# Hyperbolic-cosine distance measure of a complementary analogue search cell

An analogue search cell compares an input voltage $x$ with a stored voltage $w$. Two flash transistors share one sense line. One receives the input with a positive sign, the other with a negative sign, and their thresholds are programmed with opposite offsets. In the exponential regime the line current is

$$
I = 2I_0\cosh\!\left[\frac{q(x-w)}{nkT}\right],
$$

where $I_0$ is the current of one transistor at a match. The derivation below gives this law, its quadratic form near a match with bounds on the error of that form, and the effect of threshold errors.

## 1. Premises and conventions

All voltages are referred to the common source of the two n-channel transistors. The symbol $q$ is the positive elementary charge, $k$ is the Boltzmann constant and $T$ is the absolute temperature. The signed voltages $x$ and $w$ may each be positive, zero or negative.

**P1. Complementary drive.** About a common gate bias $V_B$, the control gates receive

$$
V_{G+}=V_B+x,\qquad V_{G-}=V_B-x .
$$

**P2. Complementary storage.** About a common threshold $V_{T0}$, the thresholds are

$$
V_{T+}=V_{T0}+w,\qquad V_{T-}=V_{T0}-w .
$$

**P3. Exponential law.** Each transistor carries the drain current

$$
I_D=I_T\exp\!\left[\frac{q(V_G-V_T)}{nkT}\right]
\qquad\text{for}\qquad V_G\le V_T-m .
$$

Here $n$ is the constant slope factor referred to the control gate, and $m>0$ is a margin that keeps the transistor inside the exponential regime. The prefactor $I_T$ is the value that the exponential takes when it is continued to $V_G=V_T$.

**P4. Matching.** The two transistors have the same $I_T$, $n$ and $T$. Their drains are held at the same fixed voltage, whose influence is contained in $I_T$.

**P5. Summation.** The sense line carries the sum of the two drain currents and no other current.

Three abbreviations shorten the algebra:

$$
\varphi=\frac{nkT}{q},\qquad
u=\frac{x-w}{\varphi},\qquad
U=V_{T0}-V_B .
$$

The voltage $\varphi$ sets the scale of the exponential, $u$ is the input error in units of that scale, and $U$ is the distance of the common bias below the common threshold.

## 2. The two branch currents

The exponential law needs the gate voltage relative to the threshold. Subtracting P2 from P1 gives

$$
V_{G+}-V_{T+}=(V_B+x)-(V_{T0}+w)=-U+(x-w),
$$

$$
V_{G-}-V_{T-}=(V_B-x)-(V_{T0}-w)=-U-(x-w).
$$

The input and the stored value enter through their difference alone. An error that raises one transistor towards its threshold lowers the other by the same amount.

Inserting these differences in P3 and separating the common factor gives

$$
I_+=I_T e^{-U/\varphi}e^{u}=I_0e^{u},\qquad
I_-=I_T e^{-U/\varphi}e^{-u}=I_0e^{-u},
$$

with

$$
I_0=I_T e^{-U/\varphi}.
$$

At $x=w$ both exponents $\pm u$ vanish, so each transistor carries $I_0$.

Both transistors must satisfy the condition in P3. This requires

$$
-U+(x-w)\le -m
\quad\text{and}\quad
-U-(x-w)\le -m ,
$$

which together are

$$
|x-w|\le U-m .
$$

This is the exponential window of the pair. It limits the difference between input and stored value, whereas $x$ and $w$ separately do not appear in it.

## 3. The sum is a hyperbolic cosine

By P5 the line current is

$$
I=I_++I_-=I_0\left(e^{u}+e^{-u}\right).
$$

The definition $\cosh u=(e^u+e^{-u})/2$ turns this into

$$
\boxed{\,I=2I_0\cosh u=2I_0\cosh\!\left[\frac{q(x-w)}{nkT}\right]\,}
$$

The location of the minimum also follows from the branches directly. Their product is

$$
I_+I_-=I_0^2,
$$

which does not depend on the error. The arithmetic mean of two positive numbers is at least their geometric mean, so

$$
I_++I_-\ge 2\sqrt{I_+I_-}=2I_0 ,
$$

with equality if and only if $I_+=I_-$. That condition is $e^{2u}=1$, hence $x=w$. The match current $2I_0$ is therefore the minimum of the line current.

## 4. Excess current and the error it encodes

Subtracting the match current leaves the excess

$$
\Delta I=I-2I_0=2I_0(\cosh u-1).
$$

With the identity $\cosh u-1=2\sinh^2(u/2)$ it becomes

$$
\Delta I=4I_0\sinh^2\!\left(\frac u2\right).
$$

This form shows three properties:

- The excess is zero at $x=w$ and positive elsewhere.
- It is unchanged when $x$ and $w$ are exchanged, because $\sinh^2$ is even.
- It increases with $|x-w|$, because $\sinh$ increases for positive arguments.

The excess therefore orders single-cell errors by magnitude. Solving for that magnitude gives

$$
|x-w|=2\varphi\,\operatorname{arsinh}\sqrt{\frac{\Delta I}{4I_0}} .
$$

The sign of the error is lost in the sum. It remains in the ratio of the branches, $I_+/I_-=e^{2u}$.

The excess is a measure of dissimilarity, but it is not a metric in the mathematical sense, because it violates the triangle inequality. To see this, write $D(u)=\Delta I/I_0=2(\cosh u-1)$ and consider two equal steps $u\neq0$ in the same direction. Since $\cosh 2u-1=2(\cosh^2u-1)$,

$$
D(2u)=4(\cosh u-1)(\cosh u+1)=2(\cosh u+1)\,D(u)>4D(u).
$$

The direct separation thus scores more than the sum $2D(u)$ of its two parts. The inverted reading $|x-w|$ does satisfy the triangle inequality, since it is the ordinary distance on a line.

## 5. The quadratic law near a match

The power series of the hyperbolic cosine,

$$
\cosh u=1+\frac{u^2}{2}+\frac{u^4}{24}+\cdots,
$$

gives

$$
\Delta I=I_0\left(u^2+\frac{u^4}{12}+\cdots\right).
$$

The leading term is

$$
\boxed{\,\Delta I\simeq I_0\left[\frac{q(x-w)}{nkT}\right]^2\qquad (|u|\ll1)\,}
$$

The factor 2 from the two transistors cancels the factor $1/2$ in the series, so the coefficient is the current $I_0$ of one transistor.

The range of this form follows from the ratio of the full excess to the quadratic term,

$$
r(u)=\frac{\Delta I}{I_0u^2}=\sum_{j=0}^{\infty}a_ju^{2j},\qquad
a_j=\frac{2}{(2j+2)!}.
$$

Every coefficient is positive and $a_0=1$. Hence $r(u)\ge1$, and the quadratic form never exceeds the full excess.

An upper bound comes from comparison with

$$
e^{u^2/12}=\sum_{j=0}^{\infty}b_ju^{2j},\qquad b_j=\frac{1}{12^j\,j!}.
$$

The first coefficients agree, $a_0=b_0=1$. The ratios of successive coefficients are

$$
\frac{a_{j+1}}{a_j}=\frac{1}{(2j+3)(2j+4)},\qquad
\frac{b_{j+1}}{b_j}=\frac{1}{12(j+1)} .
$$

Their denominators differ by

$$
(2j+3)(2j+4)-12(j+1)=4j^2+2j\ge0 .
$$

Thus $a_j$ never grows faster than $b_j$ from one term to the next, so $a_j\le b_j$ for every $j$. Summing the series gives

$$
1\le\frac{\Delta I}{I_0u^2}\le e^{u^2/12}.
$$

Suppose the full excess may exceed the quadratic form by a fraction $\delta$ at most. It is then sufficient that $e^{u^2/12}\le1+\delta$, which means

$$
|x-w|\le\varphi\sqrt{12\ln(1+\delta)} .
$$

For larger errors the useful factorisation is

$$
\Delta I=I_0e^{|u|}\left(1-e^{-|u|}\right)^2 .
$$

The bracket tends to one as $|u|$ increases, so the mathematical law passes from quadratic to exponential growth. Its use for the cell remains bounded by the window $|x-w|\le U-m$.

## 6. Threshold errors: a shift and a scale

Let programming error or charge loss change the two thresholds to

$$
V_{T+}=V_{T0}+w+\delta_+,\qquad
V_{T-}=V_{T0}-w+\delta_- .
$$

The other premises are retained, and the condition in P3 is applied to the changed thresholds. The branch currents become

$$
I_+=I_0e^{u-\delta_+/\varphi},\qquad
I_-=I_0e^{-u-\delta_-/\varphi}.
$$

For any two exponents $a$ and $b$,

$$
e^a+e^b=2e^{(a+b)/2}\cosh\!\left(\frac{a-b}{2}\right).
$$

Here the half-sum is $-(\delta_++\delta_-)/(2\varphi)$, and the half-difference is $u-(\delta_+-\delta_-)/(2\varphi)$. The line current is therefore

$$
I=2I_0\exp\!\left[-\frac{\delta_++\delta_-}{2\varphi}\right]
\cosh\!\left[\frac{x-w-(\delta_+-\delta_-)/2}{\varphi}\right].
$$

The two kinds of threshold error have separate effects:

- **Opposite errors**, $\delta_+=-\delta_-$, move the minimum to $x=w+\delta_+$ and leave its height at $2I_0$.
- **Equal errors**, $\delta_+=\delta_-$, leave the minimum at $x=w$ and multiply the whole curve by $e^{-\delta_+/\varphi}$.

A common threshold loss, with $\delta_+=\delta_-<0$, thus raises the match current without changing the stored value. A reader that still subtracts the old $2I_0$ then reports an excess at a true match.

## 7. A row of search cells

Let $N$ pairs with the same $I_0$ and $\varphi$ share a line, and let pair $i$ have the scaled error $u_i$. Adding the currents and subtracting the match current $2NI_0$ gives

$$
\Delta I_{\mathrm{row}}=2I_0\sum_{i=1}^{N}(\cosh u_i-1).
$$

Applying the bounds of Section 5 to each term, with $u_{\max}$ the largest $|u_i|$, yields

$$
I_0\sum_i u_i^2\le\Delta I_{\mathrm{row}}
\le e^{u_{\max}^2/12}\,I_0\sum_i u_i^2 .
$$

Near a match the row therefore measures the squared Euclidean distance between the input vector and the stored vector.

Away from a match, the distribution of the errors matters as well. As a function of the squared error $s=u^2$, the excess of one pair is

$$
g(s)=2\left(\cosh\sqrt{s}-1\right)=\sum_{j=1}^{\infty}\frac{2s^j}{(2j)!}.
$$

For non-negative $s$ and $t$ the binomial expansion gives $(s+t)^j\ge s^j+t^j$ for every $j\ge1$. Since all coefficients are positive,

$$
g(s+t)\ge g(s)+g(t).
$$

At equal Euclidean distance, an error concentrated in one pair thus draws at least as much excess current as the same squared error divided among several pairs.

## 8. Numerical illustration: an input error of 100 mV

Consider a model flash pair at 300 K with a stored value $w=$ 150 mV and an input $x=$ 250 mV, so that $x-w=$ 100 mV. The common gate bias is 1.6 V. The assumed model parameters are:

- slope factor $n=$ 2;
- common threshold $V_{T0}=$ 2.0 V;
- prefactor $I_T=$ 100 nA;
- margin $m=$ 100 mV.

**Exponential window.** The bias lies $U=$ 400 mV below the common threshold. The window is $U-m=$ 300 mV, so the error lies inside it and the exponential law applies to both transistors.

**Scaled error.** The voltage scale is $\varphi=nkT/q=$ 51.7 mV, which gives $u=$ 1.93.

**Branch currents.** The gate and threshold voltages of each transistor give:

| Transistor | Gate voltage (V) | Threshold (V) | Current (pA) |
|---|---:|---:|---:|
| Positive input | 1.85 | 2.15 | 302 |
| Negative input | 1.35 | 1.85 | 6.31 |

Their sum is 308 pA.

**Hyperbolic-cosine law.** The match current of one transistor is $I_0=I_Te^{-U/\varphi}=$ 43.7 pA. The boxed law gives $2I_0\cosh u=$ 308 pA, in agreement with the sum of the branches. The line current is 3.53 times its match value.

**Excess current.** Subtracting $2I_0=$ 87.3 pA leaves $\Delta I=$ 221 pA. The quadratic form gives $I_0u^2=$ 163 pA. The full excess is larger by the factor 1.35, which respects the upper bound $e^{u^2/12}=$ 1.37.

For a permitted fraction $\delta=$ 0.1, the sufficient condition of Section 5 covers errors up to 55.3 mV. The present error lies beyond that range, so the hyperbolic cosine is the form to use.

The full excess current follows the quadratic form at small input errors and rises increasingly above it at larger ones, until at the window edge of 300 mV it is 9.8 times as large. Both are plotted against $|x-w|$ on logarithmic axes, with $T=$ 300 K, $n=$ 2 and $I_0=$ 43.7 pA held fixed. The vertical line marks the sufficient range for $\delta=$ 0.1.

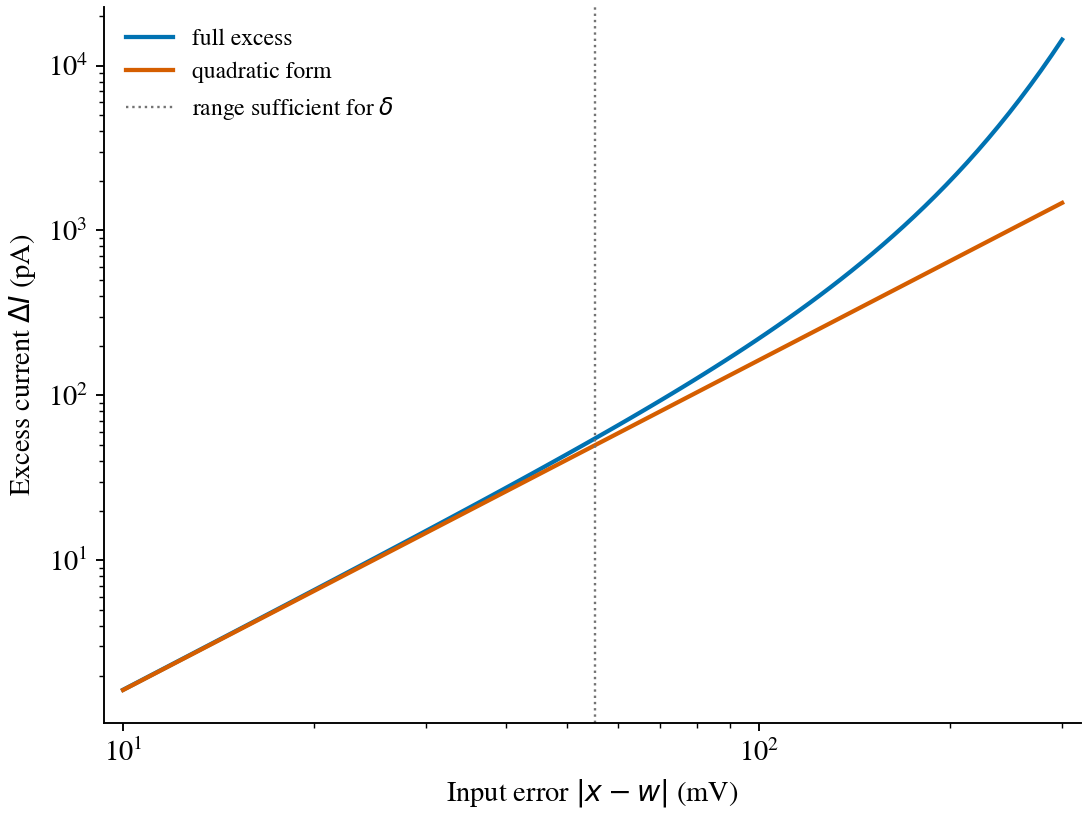

**Reading the error back.** The inverse relation recovers $|x-w|=$ 100 mV from the excess current. Inverting the quadratic form instead gives $\varphi\sqrt{\Delta I/I_0}=$ 116 mV, an overestimate of the input error.

**Concentrated and divided errors.** Four identical pairs with an error of 50 mV each have the same sum of squared errors as one pair with 100 mV and three matched pairs. The divided error draws an excess of 176 pA, compared with 221 pA for the concentrated one. At this input error the row therefore ranks the two cases differently, although their Euclidean distances are equal.